Ham ordering of tunnelling levels in three wells

An electronic doublet is coupled to two vibrational coordinates Q₁ = ρ cos φ and Q₂ = ρ sin φ, of mass M and angular frequency ω (the E⊗e Jahn–Teller problem). In a real electronic basis that does not depend on the coordinates, the potential energy is the 2 × 2 matrix

U = ½Mω²ρ² − kρN(φ),   N(φ) = [[cos φ, sin φ], [sin φ, −cos φ]],

with coupling constant k > 0. Matrices are written row by row, and a scalar term multiplies the unit matrix. Spin is left out. A bare letter A or E is a symmetry label for a singlet or a doublet; an E with a subscript is an energy. At each "Predict", settle on an answer before reading on.

Problem 1. The sign change

Find the two adiabatic surfaces and the minimum of the lower one. Then follow the lower electronic state once round the origin.

Solution. Define

u(φ) = (cos(φ/2), sin(φ/2)),   v(φ) = (−sin(φ/2), cos(φ/2)).

The angle-difference formulas give Nu = u and Nv = −v. The state u therefore belongs to the lower surface ½Mω²ρ² − kρ, and v to the upper surface ½Mω²ρ² + kρ. The surfaces meet at ρ = 0 and separate linearly in ρ, which makes this point a conical intersection. The lower one has a circular trough of radius ρ₀ and depth E_JT:

ρ₀ = k/(Mω²),   E_JT = k²/(2Mω²).

At this radius the upper surface lies 2kρ₀ = 4E_JT higher.

Predict: N returns to itself when φ grows by 2π. Does u?

The half angles give u(φ + 2π) = −u(φ). A real normalised eigenvector is fixed up to a sign, and continuity fixes that sign along the path, so no other real continuous choice avoids the reversal. This factor −1 is the geometric phase π. The full wave function Ψ = χ(φ)u(φ) is expressed in a fixed basis and must be single-valued. Its nuclear factor has to supply a second minus sign:

χ(φ + 2π) = −χ(φ).   (1)

Problem 2. Motion along the trough

Adopt three premises. The system stays on the lower surface (the adiabatic approximation). The radius is frozen at ρ₀, and the radial energy is an omitted constant. Anharmonicity adds the scalar term −b cos 3φ, with b > 0, to U in the trough. Derive the equation for χ and find its quantum number.

Solution. The angular kinetic energy is −B d²/dφ², where

B = ħ²/(2Mρ₀²) = (ħω)²/(4E_JT).

Primes denote derivatives. Since u′ = v/2 and u″ = −u/4,

(χu)″ = (χ″ − χ/4)u + χ′v.

The last term is the non-adiabatic coupling to the upper surface, which the first premise drops. Projecting on u and absorbing the constant B/4 in the zero of energy gives the ring equation for the energy ε:

−Bχ″ − b cos(3φ) χ = εχ.   (2)

Its potential has three minima at φₙ = 2πn/3, n = 0, 1, 2, separated by barriers of height 2b. Near a minimum it rises as (9b/2)(φ − φₙ)², so the harmonic quantum in a well is ħΩ = √(18Bb).

Predict: for b = 0 the solutions are exp(ijφ), with energy Bj². Which j does condition (1) admit, and what is left of j when b > 0?

Condition (1) requires exp(2πij) = −1, so j is a half-integer. For comparison, "without the phase" will mean the same equation (2) with χ(φ + 2π) = +χ(φ), and hence with integer j. The term cos 3φ connects j with j ± 3, so j modulo 3 is conserved. The eigenfunctions can thus be chosen to obey

χ(φ + 2π/3) = exp(2πij/3) χ(φ).   (3)

There are three classes in each case: j = ±1/2 and 3/2 with the phase, and j = 0 and ±1 without it.

Problem 3. Which class is A and which is E?

Let C be the threefold rotation. Call a state A if C multiplies it by 1, and call a degenerate pair E if C multiplies its members by exp(±2πi/3). Assign the classes of Problem 2.

Solution. The rotation acts on the coordinates and on the electronic doublet together. With R = [[−1/2, −√3/2], [√3/2, −1/2]], the matrix that turns a plane vector by 2π/3, it reads

(CΨ)(φ) = RΨ(φ + 2π/3).

Multiplying out gives RN(φ + 2π/3)Rᵀ = N(φ). The kinetic energy and cos 3φ are unchanged too, so C commutes with the Hamiltonian, and C³ = 1 on single-valued functions.

Predict: is the eigenvalue of C just the factor in (3)?

The electronic state contributes as well. Advancing φ by 2π/3 turns u by π/3, and R turns it by another 2π/3. The total is π, so Ru(φ + 2π/3) = −u(φ), and

CΨ = −exp(2πij/3) Ψ.

For j = 3/2 the eigenvalue is 1, which is an A state. For j = ±1/2 it is exp(∓2πi/3). Equation (2) is real, so complex conjugation turns a solution of class j into one of class −j with the same energy. The classes ±1/2 therefore form an E doublet.

Without the phase we take the electronic factor to be unchanged by C. The eigenvalue is then exp(2πij/3), so j = 0 is A and j = ±1 is E.

Problem 4. The three tunnelling levels

Unroll the ring into an infinite line, on which (2) has a periodic potential with wells at φₙ = 2πn/3 for every integer n. Let wₙ(φ) = w(φ − φₙ) be the real, orthonormal localised functions (Wannier functions) of its lowest band, with w even. Write ε₀ for the diagonal element of the Hamiltonian and −Γ for the element between neighbours. Take Γ > 0, which Problem 6 proves, and drop the elements between more distant wells. Find the levels with and without the phase.

Solution. Put χ = Σ cₙwₙ and measure the energy from ε₀, so that E_j = ε − ε₀. Projecting (2) on wₙ gives

−Γ(cₙ₊₁ + cₙ₋₁) = E_j cₙ.

Condition (3) requires cₙ₊₁ = exp(2πij/3)cₙ. Inserting this and cancelling cₙ gives

E_j = −2Γ cos(2πj/3).   (4)

Predict: formula (4) is the same in both cases. Which level is lowest for integer j, and which for half-integer j?

Without the phase:
j = 0 gives an A singlet at −2Γ.
j = ±1 gives an E doublet at −2Γ cos(2π/3) = +Γ.

With the phase:
j = ±1/2 gives an E doublet at −2Γ cos(π/3) = −Γ.
j = 3/2 gives an A singlet at −2Γ cos π = +2Γ.

The geometric phase puts the doublet below the singlet. This is the Ham ordering. In both cases the splitting is 3Γ, and the three energies sum to zero.

The coefficients show why the singlet moves. Without the phase it has cₙ = 1, with no change of sign between wells, a pattern that (1) forbids. With the phase it has cₙ = (−1)ⁿ, which changes sign across all three barriers. The real doublet state cₙ = cos(πn/3) runs through 1, 1/2, −1/2, −1 for n = 0 to 3. It changes sign once per turn and has the lower energy.

Problem 5. Can a choice of signs undo the reversal?

Write the Hamiltonian of Problem 4 as a 3 × 3 matrix. Decide whether multiplying the well states by phase factors can turn one level order into the other.

Solution. Let cₙ₊₃ = s cₙ, with s = −1 with the phase and s = +1 without it. Then c₃ = s c₀ and c₋₁ = s c₂, and the equations for n = 0, 1, 2 have the matrix

H = [[0, −Γ, −sΓ], [−Γ, 0, −Γ], [−sΓ, −Γ, 0]].

Predict: reversing the sign of one well state reverses two of the three bonds. What combination of the bonds survives?

Their product round the loop does:

H₀₁H₁₂H₂₀ = −sΓ³.

Each well state enters this product once as a bra and once as a ket, so any phase factor attached to it cancels. The product fixes the constant term of the characteristic polynomial,

det(λ − H) = λ³ − 3Γ²λ + 2sΓ³.

For s = +1 this is (λ + 2Γ)(λ − Γ)², and for s = −1 it is (λ − 2Γ)(λ + Γ)², in agreement with Problem 4. No choice of phase factors turns one spectrum into the other.

For s = −1, reversing the sign of the state in well 1 makes all three bonds +Γ. The matrix with the phase is then the negative of the matrix without it, which explains both the reversed order and the equal splittings. The sign of a single bond is thus a convention. In (4) it is fixed by using translates of one function w and by continuing u smoothly from well to well.

Problem 6. Beyond nearest neighbours

Keep the ring equation (2) but allow hopping over any distance. Prove that Γ > 0, decide which parts of the result survive, and find a way to compute Γ from B and b.

Solution. Let ε(j) be the lowest eigenvalue of (2) under condition (3), with j now any real number. It is even in j and has period 3. The oscillation theorem for Hill's equation applies to a one-dimensional Schrödinger equation with a real, continuous periodic potential. It states that ε(j) rises strictly from j = 0 to j = 3/2 and that no higher band reaches below ε(3/2). Hence

ε(0) < ε(1/2) < ε(1) < ε(3/2).

With the phase, the doublet ε(1/2) is therefore the ground level of the ring for every barrier height.

The hopping elements are the Fourier coefficients of the band. With −Γ₂ for the element between second neighbours on the line,

ε(j) = ε₀ − 2Γ cos(2πj/3) − 2Γ₂ cos(4πj/3) − …

Projecting out the first cosine and integrating by parts gives

Γ = −(2/3) ∫ ε(j) cos(2πj/3) dj = (1/π) ∫ (dε/dj) sin(2πj/3) dj,

with both integrals from 0 to 3/2. The last integrand is positive inside this interval, so Γ > 0.

Predict: does the equality of the two splittings survive as well?

It does not. Keeping Γ₂, the splittings with and without the phase are

Δ = ε(3/2) − ε(1/2) = 3Γ − 3Γ₂,
Δ₀ = ε(1) − ε(0) = 3Γ + 3Γ₂.   (5)

The common value 3Γ thus rests on the nearest-neighbour premise. In the limit b → 0, where the levels are Bj², the splittings tend to Δ = 2B and Δ₀ = B.

To compute the levels, expand χ in the functions exp[i(j + 3m)φ] with integer m. The Hamiltonian becomes a tridiagonal matrix with

diagonal elements B(j + 3m)², neighbouring elements −b/2.   (6)

Its lowest eigenvalue is ε(j). Equation (5) then gives Γ = (Δ + Δ₀)/6 and Γ₂ = (Δ₀ − Δ)/6.

For high barriers there is also an asymptotic formula. With x = 3φ/2, equation (2) becomes Mathieu's equation d²χ/dx² + (a + 2q cos 2x)χ = 0, where a = 4ε/(9B) and q = 2b/(9B). As q → ∞, the width in a of its lowest band has the known leading term 32√(2/π) q^(3/4) exp(−4√q). By (4) the width in energy is 4Γ, so

Γ ≈ 18B √(2/π) q^(3/4) exp(−4√q).   (7)

Problem 7. Telling the two orders apart

The splitting 3Γ does not reveal which level is lower. Add a tetragonal strain, represented by a term proportional to the electronic matrix [[1, 0], [0, −1]], and find how the lowest level responds in the three-well model. Take the hopping to be unchanged by the strain.

Solution. The mean of this matrix in the state u is cos²(φ/2) − sin²(φ/2) = cos φ. Averaged over the even function w centred on φₙ, it is proportional to cos φₙ. The wells therefore shift by −δ, δ/2 and δ/2, which defines the strain energy δ; take δ > 0. Use the basis of Problem 5 in which all three bonds have the same value t, with t = +Γ with the phase and t = −Γ without it.

The antisymmetric combination of wells 1 and 2 decouples and has the energy −t + δ/2. Well 0 and the symmetric combination give the block [[−δ, √2 t], [√2 t, t + δ/2]], with eigenvalues

λ± = t/2 − δ/4 ± ½√(9t² + 3tδ + 9δ²/4).   (8)

Predict: in which case does the lowest level move linearly with a small δ?

With the phase, expanding (8) gives λ₋ = −Γ − δ/2 to first order, while the antisymmetric state lies at −Γ + δ/2. The ground doublet splits by

S = −3Γ/2 + 3δ/4 + ½√(9Γ² + 3Γδ + 9δ²/4),   (9)

which is δ to first order. Without the phase the linear terms in λ₋ cancel, and λ₋ = −2Γ − δ²/(6Γ) to second order. A ground level that splits linearly with strain therefore distinguishes the Ham ordering from the order without the phase.

Problem 8. A model of Ag²⁺ in CaO

Model the ion as a 4d⁹ shell on a Ca site of the rock-salt lattice, inside an octahedron of six oxygen ions. Assume that its single hole occupies the e_g orbital pair, which supplies the electronic doublet, and omit spin–orbit coupling. Take Q₁ and Q₂ as the tetragonal and orthorhombic distortions of the octahedron, and assume that the three wells are its elongations along z, x and y.

Energies are quoted as wavenumbers, that is, divided by hc. Assume that ħω equals the transverse optical frequency of CaO, 311 cm⁻¹ (compiled value, Roshan 2021). Assume also E_JT = 2500 cm⁻¹ and b = 100 cm⁻¹. All results below belong to this model.

(a) Find the tunnelling levels and their splitting.

(b) Find the population of the singlet at T = 1 K in the unstrained three-well model.

(c) Find the effect of a tensile stress P = 2 MPa along z. Assume δ = G(e_zz − e_xx), with an assumed coupling G = 10000 cm⁻¹ and with local strains e equal to those of the host. Use the room-temperature elastic constants C₁₁ = 219.4 GPa and C₁₂ = 58.1 GPa (compiled values, Speziale 2006).

Solution. (a) Problem 2 gives B = 9.67 cm⁻¹ and ħΩ = 132 cm⁻¹. The angular quantum lies below the radial quantum ħω, which in turn lies below the distance to the upper surface, 4E_JT = 1.000 × 10⁴ cm⁻¹.

Diagonalising (6) with m from −8 to 8 gives Δ = 1.53 cm⁻¹ with the phase and Δ₀ = 1.49 cm⁻¹ without it. From (5),

Γ = 0.504 cm⁻¹,   Γ₂ = −0.0074 cm⁻¹.

At the present q = 2.30, the leading asymptotic term (7) gives the larger value 0.603 cm⁻¹; we continue with the value from the diagonalisation. With terms up to Γ₂, the mean of the six states of the two cases is ε₀, which lies 140 cm⁻¹ below the barrier tops.

Predict: write down the four level positions from Γ before reading the list.

Each line gives the energy from the ring equation, measured from ε₀, and then the value from (4).

With the phase:
E, j = ±1/2: -0.511 cm⁻¹; −Γ = -0.504 cm⁻¹
A, j = 3/2: 1.023 cm⁻¹; +2Γ = 1.008 cm⁻¹

Without the phase:
A, j = 0: -0.994 cm⁻¹; −2Γ = -1.008 cm⁻¹
E, j = ±1: 0.496 cm⁻¹; +Γ = 0.504 cm⁻¹

Formula (4) reproduces each level to within 5 per cent. With the phase, the next level of the ring lies 92.6 cm⁻¹ above the singlet, more than twenty times the splitting, so the three tunnelling states form a separate group.

Formula (4) puts the levels of both cases on one cosine band, drawn here over one period in j for Γ = 0.504 cm⁻¹; the points are the levels of the ring equation for B = 9.67 cm⁻¹ and b = 100 cm⁻¹. Without the phase, the singlet j = 0 sits at the bottom of the band, below the doublet j = ±1. The phase makes j a half-integer, so that the singlet j = 3/2 sits at the top and the doublet j = ±1/2 is lowest.

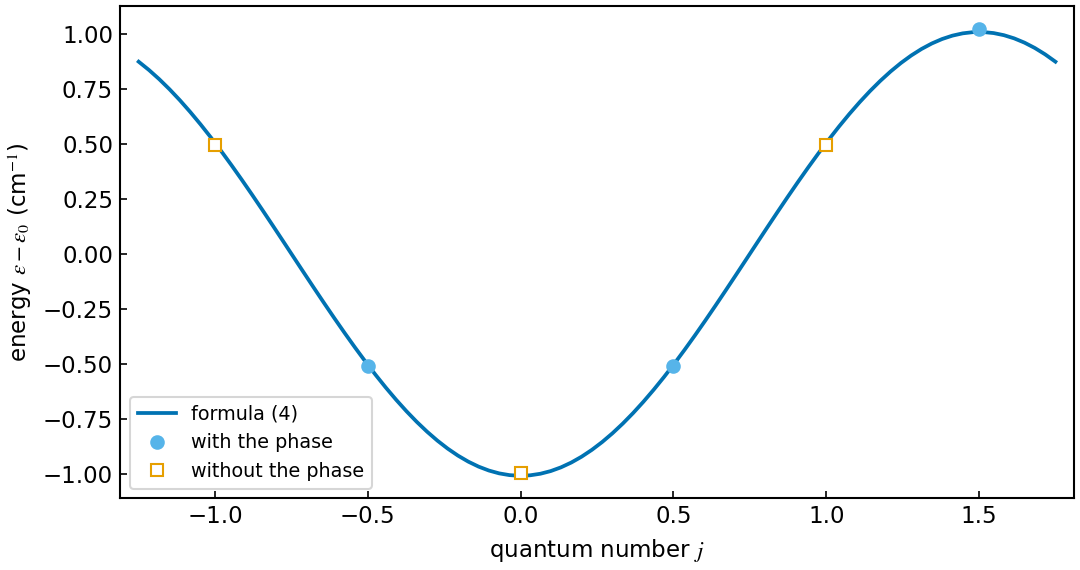

(b) The splitting 3Γ = 1.51 cm⁻¹ corresponds to a frequency of 45.3 GHz and to 3Γ/k_B = 2.18 K, where k_B is Boltzmann's constant. With the phase, two states lie 3Γ below the singlet, so its Boltzmann population is

p_A = 1/[1 + 2 exp(3Γ/(k_B T))] = 0.054.

Without the phase the exponent changes sign, and p_A = 0.81.

(c) Under this stress e_xx = e_yy, and Hooke's law for a cubic crystal reads

P = C₁₁e_zz + 2C₁₂e_xx,   0 = C₁₂e_zz + (C₁₁ + C₁₂)e_xx.

Subtraction gives e_zz − e_xx = P/(C₁₁ − C₁₂) = 1.24 × 10⁻⁵, so δ = 0.124 cm⁻¹. The strain energy would reach 3Γ at a stress of 24.4 MPa.

Predict: at the applied stress, does the ground level split, or does it just shift?

Without the phase, (8) would lower a single ground state by 0.0053 cm⁻¹. With the phase, (9) splits the ground doublet by S = 0.129 cm⁻¹. The model of Ag²⁺ in CaO thus has the Ham ordering: an E doublet at −Γ, which splits linearly under a small tetragonal stress, lies 3Γ = 1.51 cm⁻¹ below an A singlet at +2Γ.